## Predicting torque changes from collinear spin currents

A symmetric CoFeB/MgO/CoFeB junction is represented here by a model with two identical single-band ferromagnetic electrodes. It is held at 1 V with its magnetisations at 90°. How do the two torques on the right electrode respond if the bias is reversed, the angle reduced, the bias raised, the barrier made asymmetric, or the electrode bands shifted?

### Conventions and premises

Unit vectors $\mathbf s_L$ and $\mathbf s_R$ point along the majority spins, and $\theta$ is the angle between them. The bias is defined by $eV=\mu_L-\mu_R$ with $e>0$, so electrons flow from left to right when $V>0$. Spin current is positive into the right electrode and is measured in torque units (energy).

The premises are:

- Tunnelling conserves spin and transverse momentum, and is treated to lowest order, $t^2$, in a real coupling $t$ that does not depend on energy.
- Each electrode's bands shift rigidly with its own chemical potential.
- The transverse spin current vanishes deep inside the right electrode, so the torque on that electrode is the transverse spin current entering it.

One transverse channel is written out. The relations below are linear in the spin current, so they survive a sum over channels.

### The torque from the spin current

The coupling $t\sum_s(c^\dagger_{Rs}c_{Ls}+\text{h.c.})$ changes the right spin at the rate

$$\mathbf J=\frac t2\int\frac{dE}{2\pi}\,\mathrm{Tr}\,\boldsymbol\sigma\,(G^<_{RL}-G^<_{LR}),$$

where $\int G^<_{RL,ss'}\,dE/2\pi=i\langle c^\dagger_{Ls'}c_{Rs}\rangle$. For each uncoupled electrode $j$, write the retarded surface function as $g_j=P_j-iA_j/2$ and the lesser function as $g_j^<=if_jA_j$, with

$$A_j=a_j+b_j\,\boldsymbol\sigma\cdot\mathbf s_j,\qquad P_j=p_j+q_j\,\boldsymbol\sigma\cdot\mathbf s_j .$$

To first order in $t$, $G^<_{RL}=t(g_Rg_L^<+g_R^<g_L^\dagger)$, and $G^<_{LR}$ follows by exchanging the labels. The trace then gives

$$\mathbf J=t^2\!\int\!\frac{dE}{2\pi}\Big[(f_L-f_R)(a_Lb_R\mathbf s_R+a_Rb_L\mathbf s_L)+2(f_Lq_Rb_L+f_Rq_Lb_R)\,\mathbf s_L\times\mathbf s_R\Big].$$

**Damping-like torque.** Let $I_s$ be the component of $\mathbf J$ along the fixed axis $\mathbf s_R$ in a collinear state; the antiparallel state is reached by reversing $\mathbf s_L$. With

$$X=t^2\!\int\!\frac{dE}{2\pi}(f_L-f_R)a_Rb_L,\qquad Y=t^2\!\int\!\frac{dE}{2\pi}(f_L-f_R)a_Lb_R,$$

the collinear currents are $I_s(\mathrm P)=Y+X$ and $I_s(\mathrm{AP})=Y-X$. The in-plane transverse part of $\mathbf J$ is $X[\mathbf s_L-\cos\theta\,\mathbf s_R]=-X\,\mathbf s_R\times(\mathbf s_R\times\mathbf s_L)$. Measured along $\mathbf s_R\times(\mathbf s_R\times\mathbf s_L)$, the torque is therefore

$$\boxed{T_D=\tfrac12\,[I_s(\mathrm{AP})-I_s(\mathrm P)]\sin\theta=-X\sin\theta}$$

A negative $T_D$ turns $\mathbf s_R$ towards $\mathbf s_L$; a positive one turns it away. This step does not require the electrodes to be identical.

**Parity.** In a symmetric junction, reversing $V$ exchanges the left and right functions. The coefficient of $\mathbf s_L\times\mathbf s_R$ is unchanged by this exchange, so the field-like torque $T_F$, measured along $\mathbf s_L\times\mathbf s_R$, satisfies

$$\boxed{T_F(-V)=T_F(V)}$$

The factor $f_L-f_R$ changes sign, so $X(-V)=-Y(V)$ and $Y(-V)=-X(V)$. Hence $I_s(\mathrm P)$ is odd and $I_s(\mathrm{AP})$ is even. The damping-like torque contains both, and

$$T_D(-V)=\tfrac12\,[I_s(\mathrm{AP})+I_s(\mathrm P)]_{V}\,\sin\theta=Y(V)\sin\theta .$$

It is odd if and only if $I_s(\mathrm{AP})$ vanishes, for $\sin\theta\neq0$.

### The model junction

Each electrode is a semi-infinite chain with hopping $h$ and spin-dependent band centres $\varepsilon_\uparrow,\varepsilon_\downarrow$, measured from its chemical potential. Its surface function obeys $g=1/(w-\varepsilon_\sigma-h^2g)$, so inside a band

$$A_\sigma(w)=\frac{\sqrt{4h^2-(w-\varepsilon_\sigma)^2}}{h^2},\qquad P_\sigma(w)=\frac{w-\varepsilon_\sigma}{2h^2}.$$

Outside the band $A_\sigma=0$, and $P_\sigma$ is the real root that decays at large $|w|$. The combinations needed are $a=(A_\uparrow+A_\downarrow)/2$, $b=(A_\uparrow-A_\downarrow)/2$ and $q=(P_\uparrow-P_\downarrow)/2$.

The assumed parameters are $h=$ 1 eV, $\varepsilon_\uparrow=$ 0.5 eV, $\varepsilon_\downarrow=$ 1.5 eV and $t=$ 10 meV. The temperature is set to zero. All numerical torques below belong to this model. They are given in units of $\tau_0=t^2/(2\pi h)$, which is 0.0159 meV per channel.

For $V>0$, measuring energy $w$ from $\mu_R$ gives

$$X=\frac{t^2}{2\pi}\int_0^{eV}b(w-eV)\,a(w)\,dw,\qquad Y=\frac{t^2}{2\pi}\int_0^{eV}a(w-eV)\,b(w)\,dw .$$

With the Fermi steps inserted, the field-like torque is

$$T_F=\frac{t^2\sin\theta}{\pi}\int_{-\infty}^{0}b(w)\,[q(w+eV)+q(w-eV)]\,dw,$$

which displays its evenness directly.

At 1 V the collinear currents are $I_s(\mathrm P)=$ 1.26 $\tau_0$ and $I_s(\mathrm{AP})=$ −1.01 $\tau_0$. The starting torques at 90° are thus $T_D=$ −1.13 $\tau_0$ and $T_F=$ 0.165 $\tau_0$.

### Change 1: reverse the bias

**Reasoning.** The field-like torque must stay the same. For the damping-like torque, define the spectral polarisation $p=b/a$. Then $X$ and $Y$ contain the same weight $a(w-eV)a(w)$, but $X$ samples $p$ in the filled states and $Y$ samples it in the empty states.

Below the minority band edge, inside the majority band, $p=1$. Where both bands are open,

$$\frac{d}{dw}\ln\frac{A_\uparrow}{A_\downarrow}=\phi(w-\varepsilon_\downarrow)-\phi(w-\varepsilon_\uparrow),\qquad \phi(x)=\frac{x}{4h^2-x^2}.$$

Since $\phi$ increases with $x$ and $\varepsilon_\downarrow>\varepsilon_\uparrow$, the polarisation falls with energy. It reaches zero at the midpoint of the two band centres, 1 eV, which is the upper end of the empty window. Thus $X>Y>0$: the damping-like torque reverses and becomes weaker.

**Calculation.** At the reversed bias, $T_D=$ 0.123 $\tau_0$. Its magnitude is 0.109 times the starting magnitude. The field-like torque remains 0.165 $\tau_0$.

### Change 2: reduce the angle

**Reasoning.** Neither $X$ nor the coefficient of $\mathbf s_L\times\mathbf s_R$ depends on $\theta$. Both torques therefore keep their signs and scale with $\sin\theta$. Going from 90° to 30° halves them.

**Calculation.** At 1 V, $T_D=$ −0.567 $\tau_0$ and $T_F=$ 0.0826 $\tau_0$.

### Change 3: raise the bias magnitude

**Reasoning.** Differentiate the two integrals with respect to $u=eV$:

$$\frac{dX}{du}=\frac{t^2}{2\pi}\Big[b(-u)a(0)+\int_0^u b(w-u)\,a'(w)\,dw\Big],$$

$$\frac{dY}{du}=\frac{t^2}{2\pi}\Big[a(0)b(u)-\int_0^u a'(w-u)\,b(w)\,dw\Big].$$

At the starting bias, $a$ rises throughout both windows up to the midpoint, and $b$ is positive below it. Hence $dX/du>0$. At the midpoint $b(u)=0$, which leaves $dY/du<0$. A slightly larger bias therefore strengthens the damping-like torque at positive polarity and weakens it at negative polarity. The field-like torque may change, but by the same amount at both polarities.

**Calculation.** Raising the magnitude from 1 V to 1.2 V at 90° gives:

| Bias | $T_D/\tau_0$ | Change in $\lvert T_D\rvert$ | $T_F/\tau_0$ |
|---|---:|---:|---:|
| +1.2 V | −1.37 | 21.0 % | 0.211 |
| −1.2 V | 0.0943 | −23.7 % | 0.211 |

### Change 4: make the barrier asymmetric

Let the squared coupling become $t^2(1+\eta V)$, with an assumed $\eta=$ 0.1 V$^{-1}$, while the electrodes remain identical.

**Reasoning.** The new factor multiplies every component of $\mathbf J$. The collinear-current formula still holds at each bias, but the parity argument does not, because the coupling now changes when $V$ is reversed. For this positive $\eta$, both torques grow in magnitude at positive bias and shrink at negative bias. The field-like ratio becomes

$$\frac{T_F(V)}{T_F(-V)}=\frac{1+\eta V}{1-\eta V}.$$

**Calculation.** At 1 V this ratio is 1.22. At 90° the field-like torques are 0.182 $\tau_0$ and 0.149 $\tau_0$ at positive and negative bias. The corresponding damping-like torques are −1.25 $\tau_0$ and 0.111 $\tau_0$. Here $\tau_0$ keeps its original value.

### Change 5: centre the bands on the chemical potential

Restore the symmetric barrier and shift both spin bands of both electrodes rigidly until $\varepsilon_\uparrow=-\varepsilon_\downarrow$. The exchange splitting remains 1 eV.

**Reasoning.** Now $A_\uparrow(w)=A_\downarrow(-w)$, so $a$ is even in energy and $b$ is odd. The substitution $w\to eV-w$ turns $Y$ into $-X$. Consequently $I_s(\mathrm P)=0$, and the damping-like torque is completely even in bias. Filled states lie closer to the majority band centre, so $b>0$ there and $X>0$. Both polarities turn $\mathbf s_R$ towards $\mathbf s_L$.

The spectral polarisation $p=b/a$ is plotted against energy measured from an electrode's own chemical potential, for the original and the centred bands, with $h=$ 1 eV and an exchange splitting of 1 eV. With the original bands, $p$ is positive in both the filled and the empty states, falling to zero only at 1 eV. With the centred bands it changes sign at the chemical potential, so the filled and empty states have opposite polarisations.

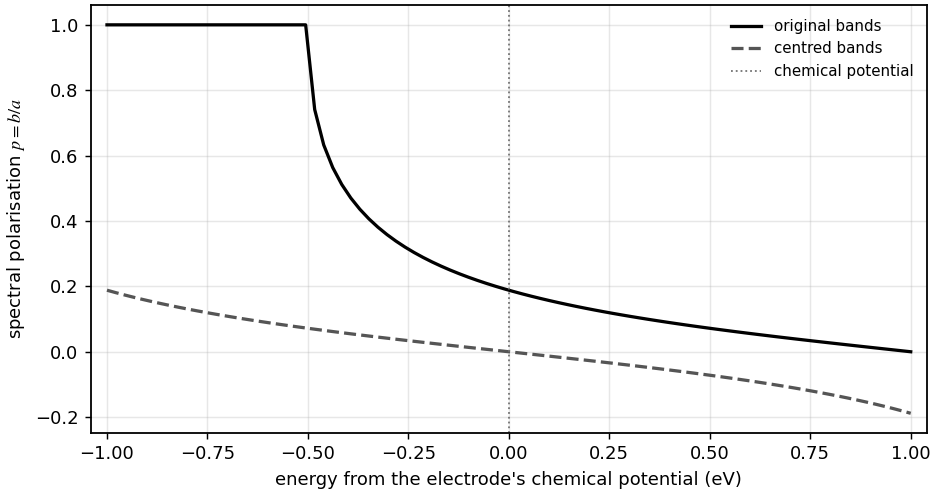

**Calculation.** At 90°, $T_D=$ −0.265 $\tau_0$ at +1 V and −0.265 $\tau_0$ at −1 V. Reversing the bias does not reverse the damping-like torque in this junction, although the junction is symmetric.